# Zero-energy Andreev surface states and the Tanaka–Kashiwaya conductance

## Statement

A superconductor fills $x>0$. A quasiparticle of conserved transverse wave number $k_y=k_F\sin\theta$, with $-\pi/2<\theta<\pi/2$, meets the pair potentials

$$\Delta_+=\Delta(\theta)=|\Delta_+|e^{i\varphi_+},\qquad \Delta_-=\Delta(\pi-\theta)=|\Delta_-|e^{i\varphi_-}$$

on the two legs of its specular path, with wave vectors $(+k_x,k_y)$ and $(-k_x,k_y)$, where $k_x=k_F\cos\theta$.

**1. Surface state.** Let the surface be impenetrable and $\Delta_\pm$ real and nonzero. If $\Delta_+\Delta_-<0$, the path binds one state, at $E=0$. If $\Delta_+\Delta_->0$, it binds none.

**2. Conductance.** Let a normal metal fill $x<0$, and let the interface transmit the fraction $\sigma_N(\theta)$ of electrons when both sides are normal. At zero temperature and bias energy $E=eV>0$, the conductance of the path, in units of $e^2/h$ per spin, is

$$\sigma_S=\sigma_N\,\frac{1+\sigma_N|\Gamma_+|^2+(\sigma_N-1)|\Gamma_+\Gamma_-|^2}{\left|1+(\sigma_N-1)\Gamma_+\Gamma_-e^{i(\varphi_--\varphi_+)}\right|^2},\qquad \Gamma_\pm=\frac{E-\Omega_\pm}{|\Delta_\pm|}.$$

Here $\Omega_\pm=\sqrt{E^2-|\Delta_\pm|^2}$ for $E\ge|\Delta_\pm|$, and $\Omega_\pm=i\sqrt{|\Delta_\pm|^2-E^2}$ for $|E|<|\Delta_\pm|$.

**3. Zero bias.** For real, nonzero $\Delta_\pm$ and $0<\sigma_N\le1$,

$$\sigma_S(0)=\begin{cases}2, & \Delta_+\Delta_-<0,\\[2pt] \dfrac{2\sigma_N^2}{(2-\sigma_N)^2}, & \Delta_+\Delta_->0.\end{cases}$$

The first line means $\sigma_S/\sigma_N=2/\sigma_N$.

**4. Surface angle.** For $\Delta(\theta)=\Delta_0\cos[2(\theta-\alpha)]$ with $0\le\alpha\le\pi/4$, the paths with a zero-energy state are those with $\pi/4-\alpha<|\theta|<\pi/4+\alpha$, apart from isolated nodal directions. They make up the fraction $\sqrt2\sin\alpha$ of all transverse channels. On a (110) surface, $\alpha=\pi/4$, this fraction is 1.

## Premises and conventions

- The pairing is spin-singlet, so $\Delta(-\mathbf k)=\Delta(\mathbf k)$. The Fermi line is a circle of radius $k_F$, and the mass $m$ and $k_F$ are equal on both sides.
- The pair potential is constant in $x>0$ and zero in $x<0$, except in the section on depth profiles.
- The interface is flat, with potential $H\delta(x)$, $H\ge0$. Its strength is $Z=mH/(\hbar^2k_F)$, and $Z_\theta=Z/\cos\theta$.
- Results are of leading order in $|\Delta|/E_F$ and $|E|/E_F$ at fixed $\theta$, where $E_F=\hbar^2k_F^2/2m$.
- Energies are measured from the chemical potential of the superconductor, and $e>0$. The bias raises the electron energies of the normal metal by $eV$.
- The angle $\alpha$ lies between the surface normal and a gap lobe. Miller indices refer to a square lattice with axes along the lobes.

## Proof

### Waves in the superconductor

Write the electron and hole amplitudes as

$$\Psi=e^{ik_yy}\sum_{s=\pm}e^{isk_xx}\begin{pmatrix}u_s(x)\\v_s(x)\end{pmatrix}.$$

The kinetic operator minus $E_F$, acting on $e^{isk_xx}u_s$, gives $e^{isk_xx}(-is\hbar v_xu_s'-\hbar^2u_s''/2m)$, with $v_x=\hbar k_x/m$. The second derivative is of higher order in $|\Delta|/E_F$ and is dropped. The Bogoliubov–de Gennes equations then become the Andreev equations

$$Eu_s=-is\hbar v_xu_s'+\Delta_sv_s,\qquad Ev_s=is\hbar v_xv_s'+\Delta_s^*u_s .$$

For constant $\Delta_s$, insert $u_s,v_s\propto e^{iqx}$. The determinant condition is $(\hbar v_xq)^2=E^2-|\Delta_s|^2$. Above the gap, with $E>0$, the group velocity $dE/d(\hbar q)=\hbar v_x^2q/E$ points into the superconductor for $q>0$. Below the gap, a wave decays into the superconductor for $\operatorname{Im}q>0$. Both cases give $q=\Omega_s/(\hbar v_x)$.

For $s=+$ the first equation gives $v/u=(E-\Omega_+)/\Delta_+$. For $s=-$ the second gives $u/v=(E-\Omega_-)/\Delta_-^*$. The allowed spinors at $x=0$ are therefore

$$s=+:\ C\begin{pmatrix}1\\A\end{pmatrix},\quad s=-:\ D\begin{pmatrix}B\\1\end{pmatrix},\qquad A=\Gamma_+e^{-i\varphi_+},\quad B=\Gamma_-e^{i\varphi_-}.$$

### The surface state

At an impenetrable surface $\Psi(0)=0$, so $C=-DB$ and $CA=-D$. A nonzero solution exists if and only if

$$AB=\Gamma_+\Gamma_-e^{i(\varphi_--\varphi_+)}=1 .$$

Neither $C$ nor $D$ can vanish alone. A normalisable state thus needs decay on both legs, that is $|E|<|\Delta_+|$ and $|E|<|\Delta_-|$. In this range

$$\Gamma_\pm=e^{-i\eta_\pm},\qquad \eta_\pm=\arccos\frac{E}{|\Delta_\pm|},\qquad 0<\eta_\pm<\pi,$$

and the condition reads $\eta_++\eta_-=\varphi_--\varphi_+$ modulo $2\pi$. The left side lies strictly between 0 and $2\pi$.

For equal signs the right side is 0 modulo $2\pi$, and there is no solution. For opposite signs it is $\pi$ modulo $2\pi$, so $\eta_-=\pi-\eta_+$. Taking cosines gives $E/|\Delta_-|=-E/|\Delta_+|$, hence $E=0$. This proves part 1.

### Depth profiles

The zero-energy state also exists when real gaps $\Delta_\pm(x)$ vary with depth, provided they are bounded and tend to nonzero limits of opposite sign. Unfold the path with a coordinate $z$:

$$\chi(z)=\Psi_+(z),\quad \Delta(z)=\Delta_+(z)\quad(z>0);\qquad \chi(z)=-\Psi_-(-z),\quad \Delta(z)=\Delta_-(-z)\quad(z<0),$$

where $\Psi_s=(u_s,v_s)^T$. The condition $\Psi_+(0)+\Psi_-(0)=0$ makes $\chi$ continuous. At $E=0$ its components obey

$$-i\hbar v_x\chi_u'+\Delta\chi_v=0,\qquad i\hbar v_x\chi_v'+\Delta\chi_u=0 .$$

Let $\eta=\pm1$ be the sign of $\Delta$ at $z\to+\infty$. With $\chi_v=-i\eta\chi_u$, both equations reduce to $\chi_u'=-\eta\Delta\chi_u/(\hbar v_x)$, so

$$\chi_u(z)=\chi_u(0)\exp\left[-\frac{\eta}{\hbar v_x}\int_0^z\Delta(z')\,dz'\right].$$

Since $\eta\Delta$ is positive far to the right and negative far to the left, this solution decays at both ends.

### Matching at the interface

An electron of unit amplitude comes from the normal metal on branch $s=+$. A hole moves against its wave vector, so the Andreev-reflected hole, of amplitude $a$, also sits on $s=+$. The reflected electron, of amplitude $b$, sits on $s=-$. The normal-side spinors at $x=0$ are $(1,a)^T$ for $s=+$ and $(b,0)^T$ for $s=-$.

Continuity of both components gives

$$1+b=C+DB,\qquad a=CA+D.$$

The delta potential requires $\Psi'(0^+)-\Psi'(0^-)=(2mH/\hbar^2)\Psi(0)$. To leading order the derivative acts on $e^{isk_xx}$. Division by $ik_x$ gives

$$C-DB-1+b=-2iZ_\theta(1+b),\qquad CA-D-a=-2iZ_\theta a .$$

Solve these four equations in order:

1. Insert $CA=a-D$ in the last one: $D=iZ_\theta a$. Then $CA=(1-iZ_\theta)a$.
2. Insert $C=1+b-DB$ in the third one: $(1+iZ_\theta)b=DB-iZ_\theta$.
3. Hence $1+b=(1+DB)/(1+iZ_\theta)$ and $C=(1-iZ_\theta DB)/(1+iZ_\theta)=(1+Z_\theta^2aB)/(1+iZ_\theta)$.
4. Multiply $C$ by $A$ and use step 1: $(1+Z_\theta^2)a=A(1+Z_\theta^2aB)$.

The amplitudes are

$$a=\frac{A}{1+Z_\theta^2(1-AB)},\qquad b=-\frac{iZ_\theta(1-iZ_\theta)(1-AB)}{1+Z_\theta^2(1-AB)} .$$

The second follows from $b=-iZ_\theta(1-aB)/(1+iZ_\theta)$. With both sides normal, $A=B=0$ and $|b|^2=Z_\theta^2/(1+Z_\theta^2)$, so

$$\sigma_N=1-|b|^2=\frac1{1+Z_\theta^2}=\frac{\cos^2\theta}{\cos^2\theta+Z^2}.$$

In terms of $\sigma_N$ and $p=AB$,

$$|a|^2=\frac{\sigma_N^2|\Gamma_+|^2}{|1-(1-\sigma_N)p|^2},\qquad |b|^2=\frac{(1-\sigma_N)|1-p|^2}{|1-(1-\sigma_N)p|^2}.$$

### Conductance

At zero temperature the bias fills incoming electron states with $0<E<eV$. They arrive at the rate $dE/h$ per channel and spin. The incident electron carries one unit of charge current, the reflected electron subtracts $|b|^2$, and the hole, with opposite charge and opposite velocity, adds $|a|^2$. Differentiating the current with respect to $V$ gives the Blonder–Tinkham–Klapwijk expression

$$\sigma_S=1+|a|^2-|b|^2 .$$

Put $R=1-\sigma_N$. The terms without $|a|^2$ have the numerator

$$|1-Rp|^2-R|1-p|^2=1-R+(R^2-R)|p|^2=\sigma_N\left(1-R|p|^2\right),$$

because the terms $\mp2R\operatorname{Re}p$ cancel. Adding $\sigma_N^2|\Gamma_+|^2$ and using $|p|=|\Gamma_+\Gamma_-|$ proves part 2.

### Zero bias and resonance width

For nonzero gaps $\Gamma_\pm\to-i$ as $E\to0$, so $\Gamma_+\Gamma_-\to-1$ and the numerator of the fraction in part 2 is $2\sigma_N$.

- Opposite signs: $e^{i(\varphi_--\varphi_+)}=-1$, the denominator is $\sigma_N^2$, and $\sigma_S=2$.
- Equal signs: the denominator is $(2-\sigma_N)^2$, and $\sigma_S=2\sigma_N^2/(2-\sigma_N)^2$.

This proves part 3. For opposite signs and $0<E<\min(|\Delta_+|,|\Delta_-|)$, use $\pi/2-\eta_\pm=\arcsin(E/|\Delta_\pm|)$. Then $p=e^{i\chi_E}$ and

$$\sigma_S=\frac{2\sigma_N^2}{\sigma_N^2+4(1-\sigma_N)\sin^2(\chi_E/2)},\qquad \chi_E=\arcsin\frac{E}{|\Delta_+|}+\arcsin\frac{E}{|\Delta_-|}.$$

If $|\Delta_+|=|\Delta_-|=|\Delta|$, then $\sin(\chi_E/2)=E/|\Delta|$, and $\sigma_S$ falls to half its peak at

$$E_{1/2}=\frac{\sigma_N|\Delta|}{2\sqrt{1-\sigma_N}},\qquad \sigma_N<2(\sqrt2-1).$$

The inequality is the condition $E_{1/2}<|\Delta|$. Lowering $\sigma_N$ narrows the resonance and leaves its height at 2.

How does the zero-energy resonance change when the interface transmits less? The figure shows $\sigma_S$ below the gap for a path with $\Delta_+=-\Delta_-$, at three values of $\sigma_N$. All curves start from 2 at zero energy, but the energy at which they cross half the peak shrinks from 0.58 $|\Delta|$ at $\sigma_N=2/3$ to 0.059 $|\Delta|$ at $\sigma_N=1/9$.

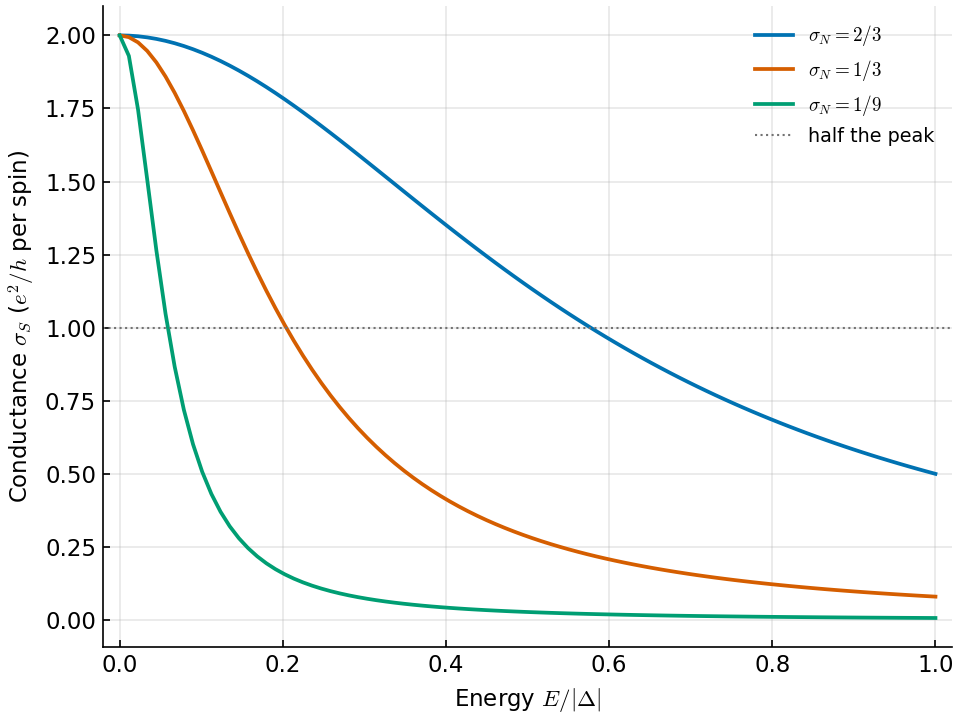

### General surface angle

For the $d$-wave gap, $\Delta_\pm=\Delta_0\cos(2\theta\mp2\alpha)$, and

$$\Delta_+\Delta_-=\frac{\Delta_0^2}{2}\left(\cos4\theta+\cos4\alpha\right).$$

The product is negative when $\cos4\theta<\cos(\pi-4\alpha)$. For $0\le\alpha\le\pi/4$ and $|\theta|<\pi/2$ this means $\pi-4\alpha<4|\theta|<\pi+4\alpha$, with the point $\theta=0$ excluded at $\alpha=\pi/4$, where both gaps vanish. This is the stated window.

Transverse channels are uniform in $k_y$, and $dk_y=k_F\cos\theta\,d\theta$. The channel average, with its two halves $\pm\theta$ equal at zero bias, is

$$\langle\sigma\rangle=\frac12\int_{-\pi/2}^{\pi/2}\sigma(\theta)\cos\theta\,d\theta=\int_0^1\sigma\,dt,\qquad t=\sin|\theta| .$$

With $t_1=\sin(\pi/4-\alpha)$ and $t_2=\sin(\pi/4+\alpha)$, the window has the weight $t_2-t_1=2\cos(\pi/4)\sin\alpha=\sqrt2\sin\alpha$. This proves part 4.

### Averaged zero-bias conductance

Take $Z>0$. Outside the window, $\sigma_N/(2-\sigma_N)=(1-t^2)/(g^2-t^2)$ with $g^2=1+2Z^2$. Expand the square:

$$\left(\frac{1-t^2}{g^2-t^2}\right)^2=1-\frac{4Z^2}{g^2-t^2}+\frac{4Z^4}{(g^2-t^2)^2}.$$

The integrals from 0 to $t$ of $1/(g^2-t^2)$ and $1/(g^2-t^2)^2$ are $g^{-1}\operatorname{artanh}(t/g)$ and $t/[2g^2(g^2-t^2)]+\operatorname{artanh}(t/g)/(2g^3)$. Thus the integral of the square from 0 to $t$ is

$$F(t)=t+\frac{2Z^4t}{g^2(g^2-t^2)}-\frac{2Z^2(2+3Z^2)}{g^3}\operatorname{artanh}\frac tg .$$

Nodal directions have zero weight in the average. The zero-bias limit may be taken under the integral: $|\Gamma_\pm|\le1$ and the amplitudes above give

$$1-|a|^2-|b|^2=\frac{\sigma_N\left[1-\sigma_N|\Gamma_+|^2-R|\Gamma_+\Gamma_-|^2\right]}{|1-Rp|^2}\ge0,$$

so $0\le\sigma_S\le2$, and dominated convergence applies. The result is

$$\langle\sigma_S(0)\rangle=2\sqrt2\sin\alpha+2\left[F(t_1)+F(1)-F(t_2)\right].$$

The normal-state average follows from $\sigma_N=1-Z^2/(1+Z^2-t^2)$:

$$\langle\sigma_N\rangle=1-\frac{Z^2}{\sqrt{1+Z^2}}\operatorname{artanh}\frac1{\sqrt{1+Z^2}} .$$

## Numerical illustration: a model Bi₂Sr₂CaCu₂O₈ surface

Consider a model of a Bi₂Sr₂CaCu₂O₈ surface perpendicular to the conducting planes. Each plane is assumed to have the circular Fermi line and $d$-wave gap used above. The surface normal is turned by $\alpha=$ 20° from a gap lobe. The barrier strength $Z=$ 2 and the gap amplitude $\Delta_0=$ 30 meV are assumed, and the results belong to this model.

The zero-energy states occupy 25° $<|\theta|<$ 65°, a fraction 0.484 of the transverse channels. The averages are:

| Quantity | Value |
|---|---|
| Window contribution to $\langle\sigma_S(0)\rangle$ | 0.967 |
| Contribution of the other paths | 0.00940 |
| $\langle\sigma_S(0)\rangle$ | 0.977 |
| $\langle\sigma_N\rangle$ | 0.139 |
| $\langle\sigma_S(0)\rangle/\langle\sigma_N\rangle$ | 7.02 |

With the same barrier and $\alpha=0$, the window is empty and the ratio is 0.0978. Turning the surface therefore changes a zero-bias conductance below the normal-state value into one above it.

On the path $\theta=\pi/4$ the two gaps are $\pm\Delta_0\sin2\alpha$, of magnitude 19.3 meV. There $\sigma_N=$ 0.111, and the zero-bias resonance of this path has the half-width $E_{1/2}=$ 1.14 meV.